# Appendix A. Response of antimony diffusion in coherent SiGe to composition, strain and temperature

## A.1 Model and conventions

A (001) layer of Si$_{1-x}$Ge$_x$ lies coherently on a thick, relaxed substrate of Si$_{1-y}$Ge$_y$, and its upper surface is free of traction. The relaxed lattice parameter is taken to be linear in the germanium fraction, $a(x)=a_{\mathrm{Si}}(1+fx)$, with an assumed misfit coefficient $f$ = 0.042. Coherence imposes the in-plane lattice parameter $a(y)$ on the layer. Its in-plane strain, referred to $a_{\mathrm{Si}}$ and counted positive in tension, is

$$e=\frac{a(y)-a(x)}{a_{\mathrm{Si}}}=f\,(y-x). \tag{A1}$$

To first order in $f$ this equals the strain referred to $a(x)$, and linear elasticity is used to that order.

Antimony is dilute and diffuses along the growth direction with the concentration-independent coefficient

$$D=D_0\exp\!\left(-\frac{Q}{k_BT}\right),\qquad Q=Q_0+qx+Q'e. \tag{A2}$$

The chemical coefficient $q$ is the derivative of the activation energy with respect to $x$ at fixed strain, and the strain coefficient $Q'$ is its derivative with respect to $e$ at fixed composition. The four quantities $D_0$, $Q_0$, $q$ and $Q'$ are taken to be independent of $x$, $e$ and $T$. Point defects are at their equilibrium concentrations, and the layer keeps its composition and its coherence during the anneal. These premises set the range of validity.

The assumed values are $Q_0$ = 4 eV, $q$ = −0.4 eV and $Q'$ = 15 eV per unit strain. Results that rest on them belong to the model and not to the real alloy. The prefactor cancels from the ratios below and needs no value.

Let axes 1 and 2 be the cube axes in the plane and axis 3 the growth direction. The free surface requires $\sigma_{33}=2C_{12}e+C_{11}e_{33}=0$. Eliminating $e_{33}$ from the in-plane stress $\sigma=(C_{11}+C_{12})e+C_{12}e_{33}$ gives

$$\sigma=Ye,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{A3}$$

The compiled values for silicon, $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), are assumed to hold for the model layer at each composition and temperature. They give $Y$ = 180 GPa.

The strain term is attributed to one activated state with a stress-independent activation volume tensor $V_{ij}$, counted positive for expansion. The stress does the work $\sum_{ij}\sigma_{ij}V_{ij}$ when this state is formed and lowers $Q$ by that amount, so that

$$Q'=-Y\,(V_{11}+V_{22}). \tag{A4}$$

The assumed $Q'$ corresponds to $V_{11}+V_{22}$ = −13.3 Å$^3$. The activated state of the model thus contracts in the plane: compression helps to form it, and tension hinders it.

## A.2 The two slopes

Substituting Eq. (A1) into Eq. (A2) gives

$$Q(x,y)=Q_0+(q-fQ')\,x+fQ'y. \tag{A5}$$

For a series of samples that follows a path $y(x)$, the apparent slope is therefore $dQ/dx=q+fQ'(dy/dx-1)$. A fixed substrate has $dy/dx=0$ and the relaxed line $x=y$ has $dy/dx=1$, whence

$$s\equiv\left(\frac{\partial Q}{\partial x}\right)_y=q-fQ',\qquad \left.\frac{dQ}{dx}\right|_{x=y}=q. \tag{A6}$$

The slope $q$ also holds on any line of constant $y-x$, because the strain is constant there. In the model $fQ'$ = 0.630 eV and $s$ = −1.03 eV. On a fixed substrate each addition of germanium brings compression with it, and both contributions lower the barrier.

At fixed temperature, a change from a reference state alters the diffusivity by the factor

$$\frac{D}{D_{\mathrm{ref}}}=\exp\!\left(-\frac{\Delta Q}{k_BT}\right),\qquad \Delta Q=q\,\Delta x+Q'\Delta e,\qquad \Delta e=f(\Delta y-\Delta x)+\frac{\Delta\sigma}{Y}. \tag{A7}$$

Here the coefficients are held fixed, and $\Delta\sigma$ is an externally applied equibiaxial stress, uniform across the layer.

A thin antimony marker that does not reach the faces of the layer obeys $\partial C/\partial t=D\,\partial^2C/\partial z^2$, where $C$ is its concentration and $z$ the depth. Multiplying by $z^2$ and integrating twice by parts shows that its variance grows by $L^2=2Dt$. At fixed annealing time the diffusion length therefore responds as $L/L_{\mathrm{ref}}=(D/D_{\mathrm{ref}})^{1/2}$.

## A.3 Reference state and question

The reference layer has $x=x_0$ = 0.1, lies on silicon ($y=0$) and is annealed at 900 °C, where $k_BT$ = 101 meV. Its strain is $e_{\mathrm{ref}}=-fx_0$ = −0.420 %, its stress is $\sigma_{\mathrm{ref}}$ = −757 MPa, and its activation energy is $Q_{\mathrm{ref}}$ = 3.897 eV.

Let $D_{\mathrm{Si}}$ be the model's diffusivity for $x=e=0$ at the temperature in question. Relative to that state, the barrier of the reference layer contains a chemical shift $qx_0$ = −40 meV and a strain shift $-fQ'x_0$ = −63 meV. The enhancement consequently factorises:

$$\eta=\frac{D_{\mathrm{ref}}}{D_{\mathrm{Si}}}=\eta_c\,\eta_s,\qquad \eta_c=\exp\!\left(-\frac{qx_0}{k_BT}\right),\qquad \eta_s=\exp\!\left(\frac{fQ'x_0}{k_BT}\right). \tag{A8}$$

The values are $\eta_c$ = 1.49, $\eta_s$ = 1.86 and $\eta$ = 2.77.

**Question.** In which direction, and by what factor, does the antimony diffusivity change when each of the following changes is made separately to the reference state?

1. The germanium fraction of the layer is doubled, and the substrate remains silicon.
2. The germanium fraction is doubled at fixed strain, the substrate becoming $y=x_0$.
3. The layer is unchanged, and the substrate is matched to it, $y=x_0$.
4. The layer is unchanged, and the substrate becomes $y=2x_0$.
5. Bending the wafer adds an equibiaxial tension $\Delta\sigma$ = 100 MPa to the layer.
6. The annealing temperature is raised to $T_1$, corresponding to 1000 °C.
7. The sign of the strain coefficient $Q'$ is reversed.

## A.4 Predictions by reasoning

**1. More germanium on silicon.** The path has fixed $y$, so the slope is $s$. Doubling $x$ doubles both the chemical shift and the compression, and the layer gains the factor $\eta$ a second time. Since $|s|x_0$ is about $k_BT$, the diffusivity rises by a factor a little below three.

**2. More germanium at fixed strain.** The path is parallel to the relaxed line, so the slope is $q$ and the factor is $\eta_c$. The diffusivity rises by about one half. The logarithmic response is the fraction $q/s$, about two fifths, of that in change 1, although the final layers have the same composition.

**3. A matched substrate.** The compression disappears and the chemical shift stays. The activated state loses the work that the stress supplied, so the barrier rises by $fQ'x_0$ and the factor is $1/\eta_s$. The diffusivity is roughly halved, but it remains above $D_{\mathrm{Si}}$ by the factor $\eta_c$.

**4. A substrate richer than the layer.** The strain passes from compression to an equal tension. The barrier rises twice as much as in change 3, and the factor $1/\eta_s^2$ lies between a quarter and a third. Relative to unstrained silicon the diffusivity is $\eta_c/\eta_s$, which is below one because $fQ'>|q|$. Setting $Q(x_0,y)=Q_0$ in Eq. (A5) gives the substrate on which the two shifts cancel,

$$y^*=x_0\left(1-\frac{q}{fQ'}\right), \tag{A9}$$

and this lies between the substrates of changes 3 and 4.

**5. Applied tension.** The load removes the fraction $\Delta\sigma/|\sigma_{\mathrm{ref}}|$, about an eighth, of the built-in compression. Because $Q$ is linear in the strain, the factor is that of change 3 raised to this power, $\eta_s^{-\Delta\sigma/|\sigma_{\mathrm{ref}}|}$. The diffusivity falls by less than a tenth.

**6. A higher temperature.** The activation energy stays the same, so

$$\ln\frac{D}{D_{\mathrm{ref}}}=\frac{Q_{\mathrm{ref}}}{k_BT}\left(1-\frac{T}{T_1}\right). \tag{A10}$$

The whole barrier enters here, whereas changes 1 to 5 involve its small shifts. The right side is about 3, and the diffusivity rises about twentyfold. Unstrained silicon has the higher barrier and gains more, so the enhancement over silicon falls from $\eta$ to $\eta^{T/T_1}$.

**7. The opposite strain coefficient.** By Eq. (A4) the activated state now expands in the plane, and compression hinders it. Strain enters Eq. (A2) through the product $Q'e$, so reversing $Q'$ has the same effect as reversing $e$. The factor is $1/\eta_s^2$, as in change 4.

## A.5 Calculation

Table A1 follows from evaluating Eq. (A2) with the composition, strain and temperature of each state. Its last column is the change of annealing temperature that would restore $D_{\mathrm{ref}}$. With a constant prefactor, equal diffusivities require equal values of $Q/T$, which gives

$$\Delta T=T\,\frac{\Delta Q}{Q_{\mathrm{ref}}}. \tag{A11}$$

**Table A1.** Responses of the model layer.

| Change | $x$ | $y$ | $e$ (%) | $\Delta Q$ (meV) | $D/D_{\mathrm{ref}}$ | $L/L_{\mathrm{ref}}$ | $D/D_{\mathrm{Si}}$ | $\Delta T$ (K) |
|---|---|---|---|---|---|---|---|---|
| none | 0.1 | 0 | −0.420 | 0 | 1 | 1 | 2.77 | 0 |
| 1 | 0.2 | 0 | −0.840 | −103 | 2.77 | 1.66 | 7.67 | −31.0 |
| 2 | 0.2 | 0.1 | −0.420 | −40 | 1.49 | 1.22 | 4.11 | −12.0 |
| 3 | 0.1 | 0.1 | 0 | 63 | 0.536 | 0.732 | 1.49 | 19.0 |
| 4 | 0.1 | 0.2 | 0.420 | 126 | 0.288 | 0.536 | 0.797 | 37.9 |
| 5 | 0.1 | 0 | −0.365 | 8.32 | 0.921 | 0.960 | 2.55 | 2.51 |
| 6 | 0.1 | 0 | −0.420 | 0 | 20.7 | 4.54 | 2.56 | – |
| 7 | 0.1 | 0 | −0.420 | 126 | 0.288 | 0.536 | 0.797 | 37.9 |

Each entry for $D/D_{\mathrm{ref}}$ equals the factor predicted in Section A.4. The barrier shifts of changes 1 and 2 stand in the ratio $s/q$ = 2.575, which is the ratio of the two slopes in Eq. (A6). The cancellation of Eq. (A9) occurs at $y^*$ = 0.163. By Eq. (A7), the load of change 5 is equivalent to raising the germanium fraction of the substrate by $\Delta\sigma/(fY)$ = 0.0132.

After change 7 the slope on silicon is 0.230 eV, while the slope along the relaxed line is still −0.4 eV. Adding germanium then slows diffusion in a series grown on silicon and speeds it up in a relaxed series. The slope on silicon passes through zero at $Q'=q/f$ = −9.52 eV, where a diffusivity independent of $x$ results from two nonzero effects that cancel.

## A.6 Which changes separate the coefficients

Replace $(q,Q')$ by $(q+f\delta,\;Q'+\delta)$, with an arbitrary energy $\delta$. The slope $s$ is unchanged, and Eq. (A5) shifts by $f\delta\,y$, which vanishes on a silicon substrate. Diffusivities of unbent layers on silicon therefore cannot determine $q$ and $Q'$ separately, whatever their compositions and temperatures.

The choice $\delta=-Q'$ assigns the whole slope to chemistry, and the choice $\delta=-q/f$ assigns it to strain. Both reproduce the reference enhancement $\eta$, and Table A2 gives their responses according to Eq. (A7).

**Table A2.** Values of $D/D_{\mathrm{ref}}$ for three parameter sets with the same slope on silicon.

| Set | $q$ (eV) | $Q'$ (eV) | Change 1 | Change 2 | Change 3 | Change 4 | Change 5 |
|---|---|---|---|---|---|---|---|
| assumed | −0.4 | 15 | 2.77 | 1.49 | 0.536 | 0.288 | 0.921 |
| all chemical | −1.03 | 0 | 2.77 | 2.77 | 1 | 1 | 1 |
| all strain | 0 | 24.5 | 2.77 | 1 | 0.361 | 0.130 | 0.874 |

Change 1 leaves the three sets indistinguishable, whereas each of changes 2 to 5 distinguishes them. Attributing the slope on silicon to strain alone overstates the model's $Q'$ by the factor 1.63.

The germanium fraction $y$ of the substrate is varied in the figure, which shows $D/D_{\mathrm{ref}}$ for the three sets at fixed $x=x_0$ = 0.1 and 900 °C, from the reference state through change 3 ($y=x_0$) to change 4 ($y=2x_0$). The sets agree on silicon and separate as $y$ grows, because $\ln(D/D_{\mathrm{ref}})$ has the slope $-fQ'/k_BT$. The diffusivity falls to $D_{\mathrm{Si}}$ at $y=x_0$ for the all-strain set and at $y^*$ = 0.163 for the assumed set, while that of the all-chemical set does not depend on the substrate.

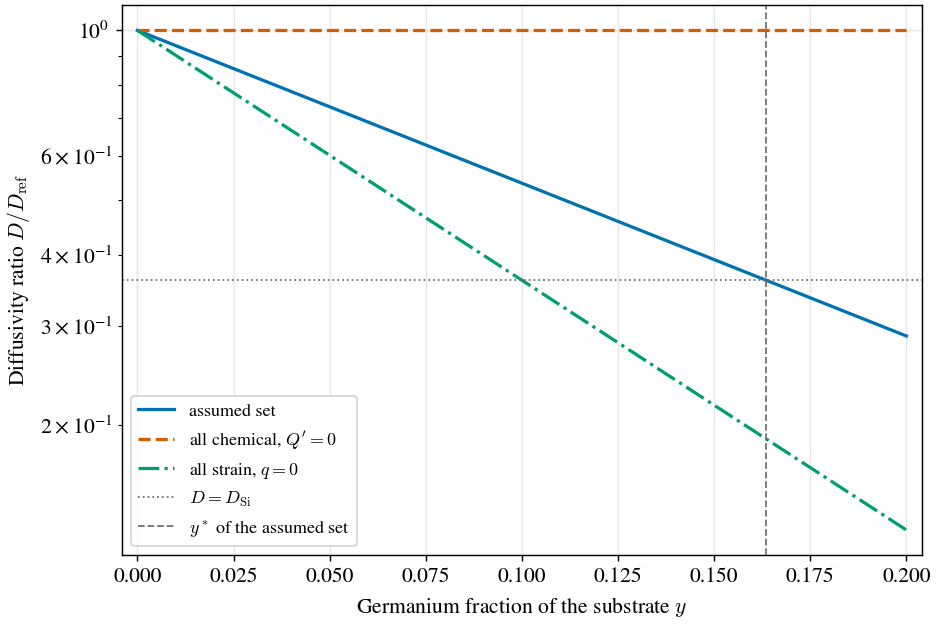

For three unbent samples $(x_i,y_i)$ at one temperature, Eq. (A2) gives three linear equations for $q$, $Q'$ and the constant $Q_0-k_BT\ln D_0$. The rows of their matrix are $(1,\,x_i,\,f(y_i-x_i))$, and its determinant is

$$f\left[(x_2-x_1)(y_3-y_1)-(x_3-x_1)(y_2-y_1)\right].$$

The coefficients are thus determined when the three points do not lie on one straight line in the $(x,y)$ plane. The reference state and the states of changes 2 and 3 meet this condition. With $D_2$ and $D_3$ the diffusivities after those changes,

$$q=-\frac{k_BT}{x_0}\ln\frac{D_2}{D_{\mathrm{ref}}},\qquad Q'=-\frac{k_BT}{fx_0}\ln\frac{D_3}{D_{\mathrm{ref}}}. \tag{A12}$$

If each ratio is read too high by a factor of 1.1, the inferred $q$ is too low by 0.096 eV and the inferred $Q'$ by 2.3 eV.

If the premise of a constant prefactor is replaced by $D_0\propto\exp(gx+g'e)$, with constants $g$ and $g'$, the right sides of Eq. (A12) become $q-k_BTg$ and $Q'-k_BTg'$. Both are linear in $T$, so the same three samples annealed at two temperatures determine $q$ and $Q'$ together with $g$ and $g'$.